# Electrostatic limit on proton blur in a bound-sulfonate resist at 20 nm pitch

## The problem

**Lecturer:** Consider a model electron-beam resist whose sulfonate anions are bonded to the polymer at a uniform number density $S$. Before exposure each anion is balanced by a cation of the acid generator. Exposure replaces some of these cations by protons, and its other products are neutral. Call $A(x)$ the density of sulfonates that have lost their cation. A pattern of lines at pitch $p$ leaves

$$A(x)=A_0\,(1+m\cos qx),\qquad q=\frac{2\pi}{p},$$

and at the start of the bake, $t=0$, the proton density is $h(x,0)=A(x)$. The premises are these:

1. The sulfonates and the remaining cations are immobile, so the fixed charge density is $-eA(x)$, where $e>0$ is the elementary charge.
2. All protons are free, with a constant diffusion coefficient $D$.
3. Mobile ions form an ideal dilute solution and move in the mean electrostatic potential $\phi(x,t)$. Correlations between individual ions are left out.
4. The medium is unbounded and uniform in $y$ and $z$. It has a uniform temperature $T$ and a constant permittivity $\varepsilon=\varepsilon_r\varepsilon_0$, in SI units. No field is applied, so $\phi$ is periodic.
5. There is no quencher and no loss of acid, and deprotection returns each proton that it uses. The mean proton density is therefore $h_0=A_0$.

| Quantity | Value | Status |
|---|---|---|
| Pitch $p$ | 20 nm | given |
| Modulation depth $m$ | 0.2 | given |
| Bake temperature $T$ | 380 K | given |
| Bake time $t_b$ | 60 s | given |
| Relative permittivity $\varepsilon_r$ | 4 | assumed |
| Mean acid density $A_0$ | 0.02 nm⁻³ | assumed |
| Sulfonate density $S$ | 0.2 nm⁻³ | assumed |
| Proton diffusion coefficient $D$ | 0.5 nm²/s | assumed |

All numerical results belong to this model.

- **(a)** To first order in $m$, find the fraction of the proton modulation that is retained at time $t$, and its long-time limit. Compare with a neutral acid of the same $D$.
- **(b)** Find the equilibrium potential, the field and the root-mean-square blur.
- **(c)** Find the smallest pitch, and at the given pitch the smallest $h_0$, for which a fraction $R_*=$ 0.9 is retained for every bake time.
- **(d)** Find the leading corrections in $m$ at equilibrium.
- **(e)** Replace premise 2 by a dissociation equilibrium with an assumed free fraction $\alpha=$ 0.02, and find the equilibrium retention.
- **(f)** Return to free protons, give the remaining cations an assumed diffusion coefficient $D_c=$ 0.005 nm²/s, and find the retention after the bake.

## (a) The retained modulation

**Student:** The protons still perform a random walk. Diffusion multiplies a cosine by $\exp(-Dq^2t)$, so a long enough bake should erase the pattern, whatever the anions do.

**Lecturer:** That factor follows from $\partial_t h=D\,\partial_x^2h$, the equation of a neutral acid. A proton that moves out of a line leaves a negative charge behind, so its flux $J$ has a drift term as well. By the Einstein relation the mobility is $eD/k_BT$. With the reduced potential $\psi=e\phi/k_BT$, the flux and the conservation law are

$$J=-D\left(\partial_xh+h\,\partial_x\psi\right),\qquad \partial_th=-\partial_xJ. \tag{1}$$

The charge density is $e(h-A)$, so Poisson's equation $\varepsilon\,\partial_x^2\phi=-e(h-A)$ becomes

$$\partial_x^2\psi=-\frac{h-A}{h_0L_D^2},\qquad L_D^2=\frac{\varepsilon k_BT}{e^2h_0}. \tag{2}$$

This defines the Debye length $L_D$.

**Student:** There are two kinds of ion, each of mean density $h_0$. Why is there no factor 2 in the denominator?

**Lecturer:** A species contributes to screening by rearranging in the potential. The anions are fixed, so they enter (2) as a prescribed source, and the density that responds is that of the protons alone.

Define the retention $R(t)$ by

$$h=h_0\,[1+mR(t)\cos qx],\qquad R(0)=1,$$

and abbreviate $s=q^2L_D^2$. The right side of (2) is then $m(1-R)\cos qx/L_D^2$. The periodic solution with zero mean is

$$\psi=-\frac{m(1-R)}{s}\cos qx. \tag{3}$$

Once $R$ has fallen below 1, the potential has its minimum at the line centre $x=0$, and the field pulls protons back toward it.

Since $\partial_x\psi$ is of first order in $m$, we may replace $h$ by $h_0$ in the drift term of (1) at this order. That gives $\partial_th=D\,\partial_x^2h+Dh_0\,\partial_x^2\psi$. Every term is proportional to $h_0m\cos qx$, and dividing by this factor leaves

$$\frac{dR}{dt}=-Dq^2R+\frac{D}{L_D^2}\,(1-R). \tag{4}$$

The first term is the diffusive loss, and the second is the electrostatic restoring term. With $R(0)=1$ the solution is

$$R(t)=R_\infty+(1-R_\infty)\,e^{-t/\tau},\qquad \frac1\tau=D\left(q^2+\frac{1}{L_D^2}\right), \tag{5}$$

$$\boxed{R_\infty=\frac{1}{1+q^2L_D^2}} \tag{6}$$

**Student:** Then (6) cannot be the retention for every bake. At $t=0$ the retention is 1.

**Lecturer:** It is the equilibrium value and a floor. The second term of (5) is positive and decreasing, so $R(t)$ falls toward $R_\infty$ and stays above it, however long the bake.

**Student:** A faster proton should at least lower the floor.

**Lecturer:** The Einstein relation makes both terms of (4) proportional to $D$, so $D$ cancels when they balance. It sets the time $\tau$ in which the floor is approached, and it is absent from the height of the floor.

For the numbers, $k_BT=$ 0.0327 eV and $e^2/\varepsilon=$ 4.52 eV nm. Hence

$L_D^2=$ (0.0327 eV) / (4.52 eV nm × 0.02 nm⁻³) = 0.362 nm²,

and $L_D=$ 0.602 nm. The wavenumber is $q=$ 0.314 nm⁻¹, so

$s=$ (0.0987 nm⁻²) × (0.362 nm²) = 0.0357,

and the floor is $R_\infty=$ **0.9655**. The relaxation time is

$\tau=R_\infty L_D^2/D=$ 0.9655 × (0.362 nm²) / (0.5 nm²/s) = 0.699 s.

| Time (s) | Bound anions, $R(t)$ | Neutral acid, $\exp(-Dq^2t)$ |
|---|---|---|
| 0.5 | 0.982 | 0.976 |
| 2 | 0.967 | 0.906 |
| 10 | 0.966 | 0.610 |
| 60 | 0.966 | 0.0518 |

The bake lasts 85.8 relaxation times, and the final retention equals the floor to the figures shown.

**Student:** That comparison is unfair to the neutral acid. The polymer reacts throughout the bake, including the early part when the image is still sharp.

**Lecturer:** Then compare time averages. Let the protected fraction $M$ obey $\partial_tM=-khM$, with a constant rate coefficient $k$ and $M=1$ at the start. Integration gives

$$-\ln M=kh_0t_b\,(1+m\bar R\cos qx),$$

where $\bar R$ is the mean of $R$ over the bake. From (5),

$$\bar R=R_\infty+(1-R_\infty)\,\frac{\tau}{t_b}\left(1-e^{-t_b/\tau}\right),$$

which is 0.966. For the neutral acid the mean is $[1-\exp(-Dq^2t_b)]/(Dq^2t_b)$, which with $Dq^2t_b=$ 2.96 is 0.320. As $t_b$ grows, this mean tends to zero, while $\bar R$ tends to $R_\infty$.

## (b) Potential, field and blur

**Student:** To hold that much of the pattern, the potential wells must be deep.

**Lecturer:** Put $R=R_\infty$ in (3) and use $1-R_\infty=sR_\infty$. The result is

$$\psi=-mR_\infty\cos qx,$$

with amplitude $mR_\infty=$ 0.193. The amplitude of $\phi$ is therefore

$\phi_1=mR_\infty k_BT/e=$ 0.193 × 32.7 mV = 6.32 mV,

and that of the field is $q\phi_1=$ 1.99 mV/nm. The net charge that produces this field has the amplitude $eh_0m(1-R_\infty)$, which is 0.690 % of $eh_0$. From trough to crest a proton gains an energy of 0.386 $k_BT$, less than the thermal energy.

**Student:** A barrier that low cannot keep a proton in its line. So the protons do wander off.

**Lecturer:** Individual protons do. The Lifson–Jackson formula gives the long-time diffusion coefficient of a particle in a static periodic potential in one dimension:

$$D_{\rm eff}=\frac{D}{\langle e^{\psi}\rangle\langle e^{-\psi}\rangle}=\frac{D}{I_0^2(mR_\infty)}.$$

The brackets denote averages over a period, $I_0$ is the modified Bessel function, and the last form uses our first-order potential. It gives $D_{\rm eff}/D=$ 0.982, so a marked proton diffuses almost as fast as it would without the field. At equilibrium, however, $J=0$: the protons that leave a line are replaced by others at the same rate. The deprotection rate depends on the density $h$, and this density keeps its modulation.

**Student:** Then what does a blur length mean here, if it is not the distance that a proton travels?

**Lecturer:** It is the width of the kernel that maps the initial density onto the later one. For a weak pattern of any shape on the background $h_0$, the linear equations multiply each Fourier component by its own $R(q,t)$. In real space this is a convolution with a kernel $G(x,t)$ whose transform is $R$. At equilibrium the kernel is

$$G(x,\infty)=\frac{e^{-\lvert x\rvert/L_D}}{2L_D},\qquad \int_{-\infty}^{\infty}G(x,\infty)\cos qx\,dx=\frac{1}{1+q^2L_D^2}.$$

The variance $\sigma^2$ of the kernel follows from the expansion $R=1-q^2\sigma^2/2+\dots$ at small $q$. Expanding (5) gives

$$\sigma^2(t)=2L_D^2\left[1-\exp\left(-\frac{Dt}{L_D^2}\right)\right]. \tag{7}$$

For $t\ll L_D^2/D$ this reduces to $2Dt$, the variance for a neutral acid. At long times $\sigma$ saturates at $\sqrt2\,L_D$. After our bake $\sigma=$ **0.851 nm**, against $\sqrt{2Dt_b}=$ 7.75 nm for the neutral acid.

## (c) Limits on pitch and acid density

**Student:** If the blur has stopped growing, can I shrink the pitch at no cost?

**Lecturer:** No, because $s$ grows as $1/p^2$. The retention stays at or above $R_*$ for every bake time if and only if the floor does. By (6) this requires $s\le(1-R_*)/R_*$. Solving for the pitch at fixed $h_0$, and for $h_0$ at fixed pitch, gives

$$p\ge2\pi L_D\sqrt{\frac{R_*}{1-R_*}},\qquad h_0\ge\frac{\varepsilon k_BT\,q^2}{e^2}\,\frac{R_*}{1-R_*}.$$

With $R_*/(1-R_*)=$ 9.0, the smallest pitch is

$2\pi$ × 0.602 nm × 3.0 = **11.3 nm**.

At a pitch of 20 nm the smallest mean proton density is

9.0 × (0.0327 eV) × (0.0987 nm⁻²) / (4.52 eV nm) = **0.00643 nm⁻³**.

At fixed temperature and permittivity the floor depends on the product $h_0p^2$. Halving the pitch therefore takes four times the proton density for the same floor.

## (d) Finite modulation

**Student:** You dropped terms of order $m^2$, yet $m$ is 0.2. The error could be as large as the loss $1-R_\infty$ that you are calculating.

**Lecturer:** We can compute the next terms. At equilibrium $J=0$, so (1) gives the Boltzmann distribution $h\propto e^{-\psi}$. Put $u=\ln(h/h_0)$ and $\theta=qx$, and let primes denote derivatives with respect to $\theta$. Since $u''=-\psi''$, equation (2) becomes

$$e^u-s\,u''=1+m\cos\theta. \tag{8}$$

Averaging over a period gives $\langle e^u\rangle=1$, so a periodic solution conserves the number of protons. Insert $u=mu_1+m^2u_2+m^3u_3+\dots$ and collect powers of $m$:

$$u_1-su_1''=\cos\theta,$$

$$u_2-su_2''=-\tfrac12u_1^2,$$

$$u_3-su_3''=-u_1u_2-\tfrac16u_1^3.$$

On the left, each harmonic $\cos n\theta$ is multiplied by $1+n^2s$. The first two equations therefore give

$$u_1=R_\infty\cos\theta,\qquad u_2=-\frac{R_\infty^2}{4}\left(1+\frac{\cos2\theta}{1+4s}\right).$$

On the right of the third equation, the coefficient of $\cos\theta$ is

$$R_\infty^3\left[\frac14+\frac{1}{8(1+4s)}-\frac18\right]=\frac{R_\infty^3(1+2s)}{4(1+4s)},$$

and the coefficient of $\cos\theta$ in $u_3$ is $R_\infty$ times this. Equation (8) gives the density as $h/h_0=1+m\cos\theta+su''$. Its fundamental, divided by $m$, is the retention

$$R_\infty\left[1-m^2\,\frac{sR_\infty^3(1+2s)}{4(1+4s)}+O(m^4)\right], \tag{9}$$

and its second harmonic is, to leading order,

$$m^2\,\frac{sR_\infty^2}{1+4s}\cos2\theta.$$

For our data the $m^2$ term in (9) lowers the retention by 0.030 % of its value, less than a fiftieth of the first-order loss of 3.45 %. The second harmonic has the amplitude 0.0012 $h_0$, against 0.193 $h_0$ for the fundamental. Both corrections carry a factor $s$, because at $s=0$ equation (8) gives $h=A$ for any depth of modulation.

## (e) Incomplete dissociation

**Student:** I object to premise 2. At the mean spacing $A_0^{-1/3}=$ 3.68 nm, the Coulomb attraction $e^2A_0^{1/3}/4\pi\varepsilon$ between a proton and a sulfonate is already 2.98 $k_BT$. If most protons are bound in pairs, I should replace $h_0$ by $\alpha A_0$ in (6).

**Lecturer:** That replacement is one of two changes. The other is that the pairs dissociate where protons are removed, which adds to the screening. Keep premise 3 for the free protons. Let $a(x)$ be the density of unpaired sulfonates, so that $A-a$ is the density of neutral, immobile sulfonic acid. Impose the law of mass action locally, with a dissociation constant $K$:

$$ah=K(A-a),\qquad\text{so}\qquad a=\frac{KA}{K+h}.$$

The uniform background is neutral, with $a=h=h_0=\alpha A_0$, and hence $K/(K+h_0)=\alpha$. Our free fraction corresponds to $K=\alpha^2A_0/(1-\alpha)=$ 8.16 × 10⁻⁶ nm⁻³.

Write $\delta A$, $\delta a$ and $\delta h$ for the amplitudes of $\cos qx$. Linearising the law of mass action gives

$$\delta a=\alpha\,\delta A-(1-\alpha)\,\delta h. \tag{10}$$

Before any transport the medium is locally neutral, so $\delta h=\delta a$. Equation (10) then gives the initial amplitude $\delta h=\alpha\,\delta A/(2-\alpha)$.

At equilibrium the Boltzmann distribution makes the amplitude of $\psi$ equal to $-\delta h/h_0$. Poisson's equation is (2) with $a$ in place of $A$ and with the Debye length of the free protons, $L_\alpha^2=\varepsilon k_BT/(e^2\alpha A_0)$. With $s_\alpha=q^2L_\alpha^2$ it reads

$$s_\alpha\,\delta h=\delta a-\delta h.$$

Eliminating $\delta a$ with (10) gives $\delta h=\alpha\,\delta A/(2-\alpha+s_\alpha)$. The ratio of the final to the initial amplitude of the free protons is

$$R_\alpha=\frac{1}{1+q^2L_\alpha^2/(2-\alpha)}. \tag{11}$$

For $\alpha=1$ this is (6). For our free fraction, $L_\alpha=$ 4.25 nm and $s_\alpha=$ 1.79, so $R_\alpha=$ **0.526**. Your replacement alone would give 0.359, which is too low.

Pairing has two effects on the image of the free protons. Mass action reduces their initial relative modulation $\delta h/h_0$ from $m$ to $m/(2-\alpha)=$ 0.101. Transport then reduces it to $m/(2-\alpha+s_\alpha)=$ 0.0531. This equilibrium value is still independent of $D$ and different from zero.

## (f) Mobile cations

**Student:** One premise still troubles me. The sulfonates have the uniform density $S$, exposed or not. How can a uniform set of anions hold a pattern?

**Lecturer:** The pattern of the fixed charge is the difference between the sulfonates and the remaining cations, whose density is $c=S-A$. Premise 1 therefore needs both to be immobile. Let the cations now move according to (1), with $c$ and $D_c$ in place of $h$ and $D$. Write

$$c=h_0\,[r-mC(t)\cos qx],\qquad r=\frac{S-A_0}{A_0},\qquad C(0)=1,$$

with $h_0=A_0$ again. The charge density is $e(h+c-S)=eh_0m(R-C)\cos qx$, so $\partial_x^2\psi=-m(R-C)\cos qx/L_D^2$. The linearisation that led to (4) now gives two equations:

$$\frac{dR}{dt}=-\frac{D}{L_D^2}\,[(1+s)R-C],$$

$$\frac{dC}{dt}=-\frac{D_c}{L_D^2}\,[(s+r)C-rR].$$

Solutions proportional to $e^{-\Gamma t}$ require $\Gamma^2-\Sigma\Gamma+\Pi=0$, where

$$\Sigma=\frac{D(1+s)+D_c(s+r)}{L_D^2},\qquad \Pi=\frac{DD_c\,s\,(1+s+r)}{L_D^4}.$$

The roots $\Gamma_\pm=\tfrac12\left(\Sigma\pm\sqrt{\Sigma^2-4\Pi}\right)$ are real, because the two coupling coefficients have the same sign. For $D_c>0$ their sum and product are positive, so both roots are positive. The initial conditions $R=1$ and $dR/dt=-Dq^2$ fix the solution:

$$R(t)=B\,e^{-\Gamma_-t}+(1-B)\,e^{-\Gamma_+t},\qquad B=\frac{\Gamma_+-Dq^2}{\Gamma_+-\Gamma_-}. \tag{12}$$

**Student:** Then both terms decay, and there is no floor.

**Lecturer:** For any $D_c>0$ the modulation tends to zero, since protons and cations can exchange places without building up charge. For $D_c=0$ we have $\Gamma_-=0$, $\Gamma_+=1/\tau$ and $B=R_\infty$, and (12) returns to (5).

With $r=$ 9.0 and $D_c=$ 0.005 nm²/s, the rates are $\Gamma_+=$ 1.55 s⁻¹ and $\Gamma_-=$ 0.00441 s⁻¹, and $B=$ 0.971. The retention drops toward $B$ with the time constant $1/\Gamma_+=$ 0.645 s and then decays with the time constant $1/\Gamma_-=$ 227 s. After the bake of 60 s it is **0.745**, below the value 0.966 found with immobile cations, although $D_c$ is just 1.0 % of $D$.

Compared with a neutral acid, the protons keep their modulation far longer when the anions are bound, but they keep it indefinitely only if the cations are immobile too. The plot shows the retention against time, on a logarithmic time axis, from $\exp(-Dq^2t)$, from (5), and from (12) with $D_c=$ 0.005 nm²/s, all for $p=$ 20 nm and $D=$ 0.5 nm²/s. The two curves for bound anions nearly coincide during the first drop; then one settles on the floor $R_\infty$, while the one for mobile cations falls through it and decays toward zero.

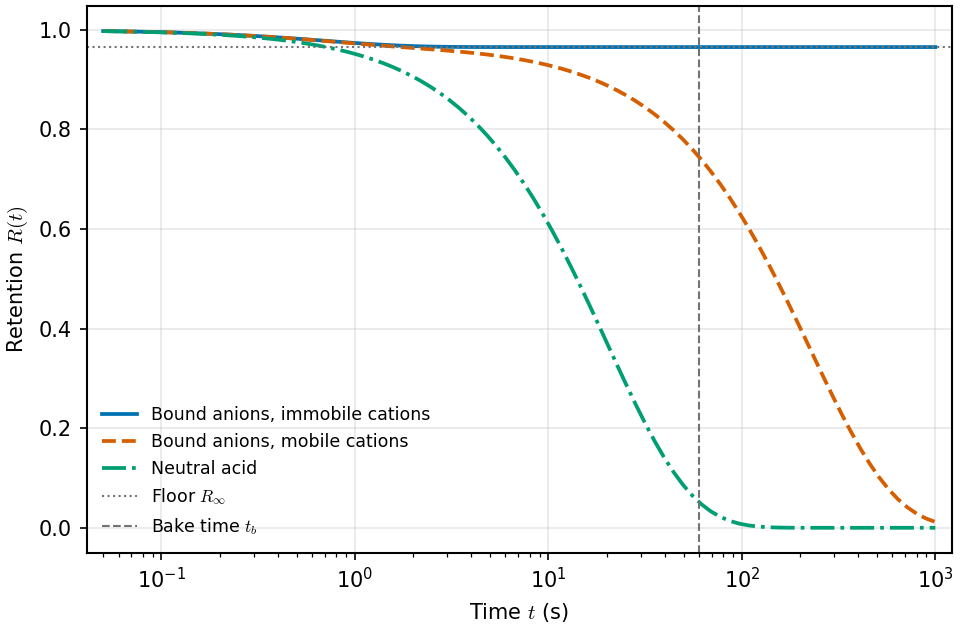

The floor $1/(1+q^2L_D^2)$ thus holds to first order in the modulation, for conserved free protons that form an ideal solution in the mean potential, when every other charge in the resist is immobile.